THERMODYNAMIC LENGTH AND THE CONSTANT-DISSIPATION PROTOCOL

Switching a coupling parameter λ from 0 to 1 in a time τ costs a mean work that exceeds the free-energy difference between the end states. This page derives the excess to leading order in 1/τ and shows that it is at least L²/τ, where the length L is fixed by equilibrium fluctuations. We then find the protocol that attains the bound, extend it to several parameters, and apply it to a soft-core model of methane in water.

1. Premises and definitions

P1 (system). The configuration x lies in a bounded, connected region with reflecting walls. The potential energy U(x, λ) is bounded and depends smoothly on λ. The temperature T is fixed, and β = 1/(k_BT). The equilibrium density and the free energy are

    ρ₀(x, λ) = exp(−βU)/Z,   Z = ∫ exp(−βU) dx,   F = −k_BT ln Z.

P2 (dynamics). The motion is overdamped Langevin dynamics with a constant diffusion coefficient D. The probability density ρ(x, t) therefore obeys the Smoluchowski equation

    ∂ρ/∂t = D ∇·[ρ₀ ∇(ρ/ρ₀)].   (1)

At a step in U, the ratio ρ/ρ₀ and the normal flux are continuous.

P3 (protocol). The system starts in equilibrium at λ = 0. The parameter follows λ(t) = Λ(t/τ), where the shape Λ is smooth, Λ(0) = 0 and Λ(1) = 1. A dot denotes d/dt.

P4 (slow switching). We expand in 1/τ at fixed shape and keep the leading term.

Angle brackets with the subscript λ denote an average over ρ₀. Define

    X = ∂U/∂λ,   δX = X − ⟨X⟩_λ,

and assume that at each λ the function X is not constant in x. Differentiating F and ρ₀ gives

    dF/dλ = ⟨X⟩_λ,   ∂ρ₀/∂λ = −β δX ρ₀.   (2)

The work done on the system along one trajectory is W = ∫₀^τ X λ̇ dt. The dissipated work W_diss is the mean of W over trajectories minus ΔF = F(1) − F(0). By (2), ΔF = ∫₀^τ ⟨X⟩_λ λ̇ dt, so

    W_diss = ∫₀^τ dt λ̇ ∫ δX ρ dx.   (3)

2. The lag behind equilibrium

Equation (3) would vanish if ρ stayed equal to ρ₀, so we need the lag. Write ρ = ρ₀(1 + φ). Both densities are normalised, hence ⟨φ⟩_λ = 0. Introduce an inner product and a relaxation operator G:

    (f, g) = ∫ ρ₀ f g dx,   Gf = −(D/ρ₀) ∇·(ρ₀ ∇f).

Integration by parts leaves no boundary term, because the walls reflect:

    (f, Gg) = D ∫ ρ₀ ∇f·∇g dx.   (4)

Thus G is symmetric and non-negative, and Gf = 0 forces f to be constant. On a bounded region with bounded U its spectrum is discrete, and the Poincaré inequality keeps the non-zero eigenvalues g₁ ≤ g₂ ≤ … above a positive number for all λ between 0 and 1. So G has an inverse on functions of zero mean, such as δX and φ.

Insert ρ = ρ₀(1 + φ) into (1). The right side becomes −ρ₀Gφ. By (2), the left side becomes −βλ̇ δX ρ₀ + ∂(ρ₀φ)/∂t. Rearranging,

    Gφ = βλ̇ δX − (1/ρ₀) ∂(ρ₀φ)/∂t.   (5)

For a function of t/τ, each time derivative brings a factor 1/τ. The first term on the right is then of order 1/τ, so φ is of order 1/τ and the second term is of order 1/τ². The slowly varying solution is

    φ = βλ̇ G⁻¹δX + O(1/τ²).   (6)

The initial condition φ = 0 adds a transient of amplitude O(1/τ). It decays over a time of order 1/g₁, which does not grow with τ. Since (3) contains a further factor λ̇, the transient contributes O(1/τ²) to the work.

3. The friction coefficient

The inner integral in (3) equals (δX, φ), because δX has zero equilibrium mean. Inserting (6) gives

    W_diss = W₁ + O(1/τ²),   W₁ = ∫₀^τ ζ(λ) λ̇² dt,   (7)

    ζ(λ) = β (δX, G⁻¹δX).   (8)

The term W₁ is of order 1/τ. Its integrand ζλ̇² is the dissipated power at this order, and ζ is called the friction coefficient. For dimensionless λ it has units of energy × time.

To express ζ through equilibrium fluctuations, expand δX in the orthonormal eigenfunctions of G, with coefficients aₙ. At fixed λ, equation (1) reads ∂φ/∂t = −Gφ, so the equilibrium autocorrelation function is

    ⟨δX(t) δX(0)⟩_λ = (δX, exp(−Gt) δX) = Σₙ aₙ² exp(−gₙt).

Its time integral is Σₙ aₙ²/gₙ, which equals (δX, G⁻¹δX). Therefore

    ζ(λ) = β ∫₀^∞ ⟨δX(t) δX(0)⟩_λ dt = β Σₙ aₙ²/gₙ.   (9)

At least one aₙ is non-zero, so ζ > 0. By (9), ζ can be obtained from equilibrium trajectories at fixed λ, without any switching.

4. The bound

Since ζ is positive, we can define a distance along the λ axis and its total, the thermodynamic length:

    σ(λ) = ∫₀^λ √ζ(λ′) dλ′,   L = σ(1) = ∫₀¹ √ζ dλ.   (10)

In this convention L² has units of energy × time. The speed along σ is v = dσ/dt = √ζ λ̇. For any protocol, including one that moves backwards for a while,

    ∫₀^τ v dt = L,   ∫₀^τ v² dt = W₁.

Expand the square of the difference between v and its time average L/τ:

    ∫₀^τ (v − L/τ)² dt = W₁ − 2(L/τ)L + L²/τ = W₁ − L²/τ.   (11)

The left side cannot be negative, so

    W₁ ≥ L²/τ.   (12)

This is the Cauchy–Schwarz inequality for the functions v and 1. Equation (11) also identifies the excess over the bound as τ times the variance of the speed over the run. Under P1–P4 the statement about the full dissipated work is that τW_diss tends, as τ → ∞ at fixed shape, to a limit no smaller than L².

The length does not depend on how the path is labelled. If λ is a smooth increasing function of a new parameter μ, then ∂U/∂μ = X dλ/dμ. By (8) the friction for μ is ζ(dλ/dμ)², and the element √ζ dλ keeps its value. Relabelling the same family of potentials therefore cannot lower the bound.

5. The protocol that attains the bound

The left side of (11) vanishes if and only if v = L/τ throughout the run. This requires

    dλ/dt = L/(τ √ζ(λ)).   (13)

The rate is proportional to 1/√ζ, so the protocol moves slowly where the friction is large. Its dissipated power is constant:

    ζλ̇² = L²/τ².   (14)

Separating variables in (13) gives the time at which each λ is reached:

    t(λ) = τ σ(λ)/L.   (15)

Because σ is smooth and strictly increasing, (15) can be inverted. The resulting shape is smooth and independent of τ, as P3 requires. To build the protocol, evaluate ζ from (9), accumulate √ζ according to (10), and cover equal increments of σ in equal times.

For comparison, the linear protocol λ = t/τ has

    W₁,lin = (1/τ) ∫₀¹ ζ dλ.

Its ratio to the minimum is

    K = ∫₀¹ ζ dλ / (∫₀¹ √ζ dλ)².   (16)

By (12), K ≥ 1, and by (13) equality holds if and only if ζ is constant. Both dissipations scale as 1/τ, so the linear protocol needs K times as long to reach the same W₁.

6. Several parameters

Let U depend on parameters λ₁, …, λₚ, to be switched between two fixed end points, and set Xᵢ = ∂U/∂λᵢ. Repeated indices are summed in this section. The source term in (5) becomes βλ̇ⱼ δXⱼ, and the power becomes λ̇ᵢXᵢ. The steps leading to (7) then give

    W₁ = ∫₀^τ ζᵢⱼ λ̇ᵢ λ̇ⱼ dt,   ζᵢⱼ = β (δXᵢ, G⁻¹δXⱼ).   (17)

The matrix ζᵢⱼ is symmetric because G is. Assume that no non-zero linear combination of the Xᵢ is constant in x. Applying (9) to each combination shows that the matrix is positive definite, so it is a Riemannian metric on parameter space.

Define the speed v = √(ζᵢⱼ λ̇ᵢ λ̇ⱼ) and the length ℓ = ∫₀^τ v dt of the chosen path. Equation (11) holds with ℓ in place of L. If L now denotes the length of a shortest path between the end points, which we assume to exist, then

    W₁ ≥ ℓ²/τ ≥ L²/τ.   (18)

The first inequality becomes an equality for constant speed, and the second for a shortest path.

A minimising protocol that runs through the interior of the allowed parameter region satisfies the Euler–Lagrange equations of (17). With ∂ₘ = ∂/∂λₘ they read

    d/dt (2ζₘⱼ λ̇ⱼ) = (∂ₘζᵢⱼ) λ̇ᵢ λ̇ⱼ.

Carrying out the time derivative and dividing by 2,

    ζₘⱼ λ̈ⱼ + (∂ᵢζₘⱼ − ½ ∂ₘζᵢⱼ) λ̇ᵢ λ̇ⱼ = 0.   (19)

The product λ̇ᵢλ̇ⱼ is symmetric in i and j, so the bracket may be symmetrised. Multiplying by the inverse matrix gives

    λ̈ₙ + Γⁿᵢⱼ λ̇ᵢ λ̇ⱼ = 0,
    Γⁿᵢⱼ = ½ (ζ⁻¹)ₙₘ (∂ᵢζₘⱼ + ∂ⱼζₘᵢ − ∂ₘζᵢⱼ).   (20)

This is the geodesic equation of the friction metric. Multiplying (19) by 2λ̇ₘ and summing over m gives d(v²)/dt = 0, so a geodesic dissipates at constant power. If several geodesics join the end points, (18) selects the shortest. For one parameter, (19) reduces to ζλ̈ + ½(dζ/dλ)λ̇² = 0, which says that √ζ λ̇ is constant and reproduces (13).

7. Illustration: soft-core decoupling of methane from water

The model. Methane is a fixed, penetrable sphere of radius R at the centre of a reflecting spherical cell of radius 2R. Water is represented by N mutually independent particles with diffusion coefficient D. A particle at distance r from the centre has the energy

    u = (1 − λ) b k_BT for r < R,   u = 0 for R < r < 2R.

The core is soft in that its overlap energy is finite. The solute is coupled at λ = 0 and decoupled at λ = 1. This geometry and potential are assumed, as are the values R = 0.3 nm, N = 30, D = 2 nm²/ns and b = 10. All results below belong to this model. We take T = 300 K and τ = 1 ns.

Reduction to one radial integral. Fluctuations of different particles are uncorrelated, so (9) gives ζ = Nζ₁, with ζ₁ the friction of one particle. Let p(r) be its equilibrium radial probability density and C(r) the integral of p from 0 to r. The function ψ = G⁻¹δX depends on r alone. With primes for radial derivatives, its defining equation and (2) give

    −D (pψ′)′ = p δX = −k_BT ∂p/∂λ.

Integrating from the centre, where the flux vanishes, yields Dpψ′ = k_BT ∂C/∂λ. By (8) and (4), ζ₁ = β(ψ, Gψ) = βD ∫ pψ′² dr, and so

    ζ = (N k_BT/D) ∫ (∂C/∂λ)²/p dr,   (21)

where r runs from 0 to 2R.

Evaluation. Put y = r/R and w = exp[−b(1 − λ)], the Boltzmann factor of the core. The outer shell has 7 times the volume of the core, so the normalising factor is w + 7:

    y < 1:   C = wy³/(w + 7),   p = 3wy²/[R(w + 7)],
             ∂C/∂w = 7y³/(w + 7)²;

    y > 1:   C = (w + y³ − 1)/(w + 7),   p = 3y²/[R(w + 7)],
             ∂C/∂w = (8 − y³)/(w + 7)².

The two regions contribute the integrals

    ∫₀¹ 49y⁴ dy = 49/5,   ∫₁² (8 − y³)²/y² dy = 71/5,

with prefactors R²/[3w(w + 7)³] and R²/[3(w + 7)³] respectively. Since dw/dλ = bw, equation (21) becomes

    ζ(λ) = ζ₀ b² w(49 + 71w)/(w + 7)³,   ζ₀ = N k_BT R²/(15D).   (22)

In (10), substitute z = √w, for which dλ = 2 dz/(bz):

    L = 2√ζ₀ ∫ √[(49 + 71z²)/(7 + z²)³] dz,   (23)

with z running from exp(−b/2) to 1. For the linear protocol, dλ = dw/(bw) gives

    ∫₀¹ ζ dλ = ζ₀ b [H(1) − H(exp(−b))],
    H(w) = 224/(w + 7)² − 71/(w + 7).   (24)

As b → ∞, the length (23) tends to a finite limit, whereas (24) grows in proportion to b. The advantage K therefore grows without bound with the height of the core.

Numbers. The assumed parameters give ζ₀/(k_BT) = 90 ps, and quadrature of (23) gives L²/(k_BT) = 63.5 ps. The table lists the friction (22), together with the rate (13) and the arrival time (15) of the constant-dissipation protocol.

    λ   | ζ/(k_BT) in ps | τ dλ/dt | t/τ
    0   | 0.0584 | 33.0 | 0
    1/4 | 0.712 | 9.45 | 0.0151
    1/2 | 8.72 | 2.70 | 0.0679
    3/4 | 114 | 0.746 | 0.255
    1   | 2110 | 0.174 | 1

The friction is concentrated near the decoupled end, where particles enter the core. The linear protocol spends a quarter of its time between λ = 3/4 and λ = 1 and incurs 94 % of its W₁ there. The constant-dissipation protocol spends 74 % of its time on that interval.

Compared with the linear protocol, the constant-dissipation protocol passes quickly through small λ and saves its time for the decoupled end, as the plot of the fractions of τ and of W₁ used up on reaching each λ shows for b = 10. In the linear protocol the elapsed time follows the diagonal, while the dissipation stays small until it rises steeply near λ = 1. At constant power the two fractions coincide in the single curve σ(λ)/L of (15), which has reached only 0.255 at λ = 3/4.

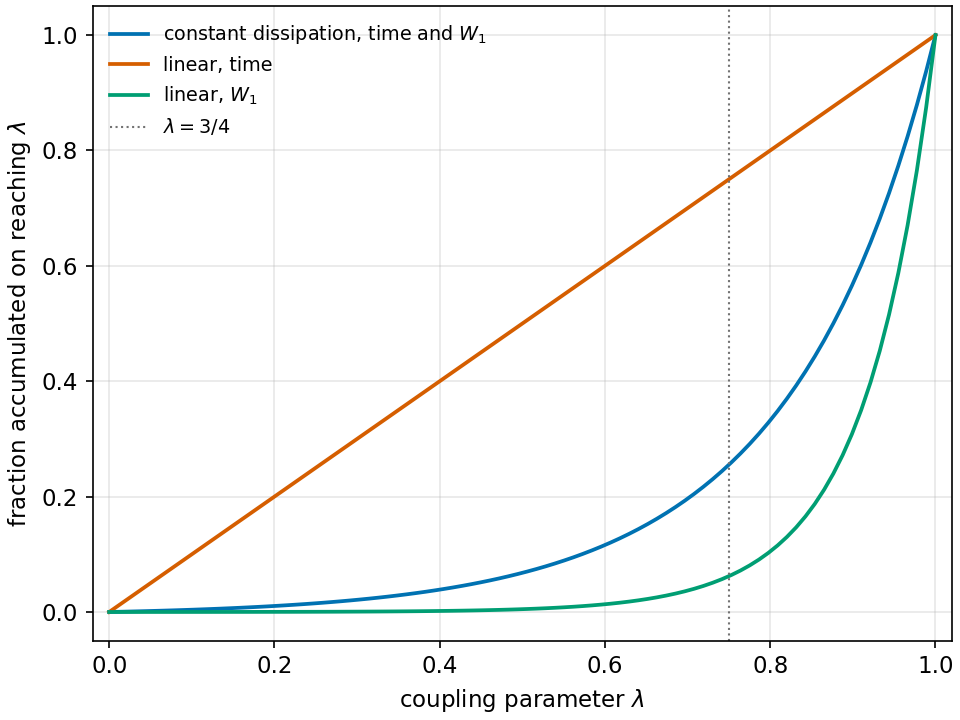

At τ = 1 ns the leading-order dissipations are

    linear protocol:   W₁ = 0.177 k_BT = 0.441 kJ/mol,
    constant dissipation:   W₁ = L²/τ = 0.0635 k_BT = 0.158 kJ/mol.

Their ratio is K = 2.78. In this model, linear switching needs 2.78 ns to bring W₁ down to the value that the constant-dissipation protocol reaches in 1 ns.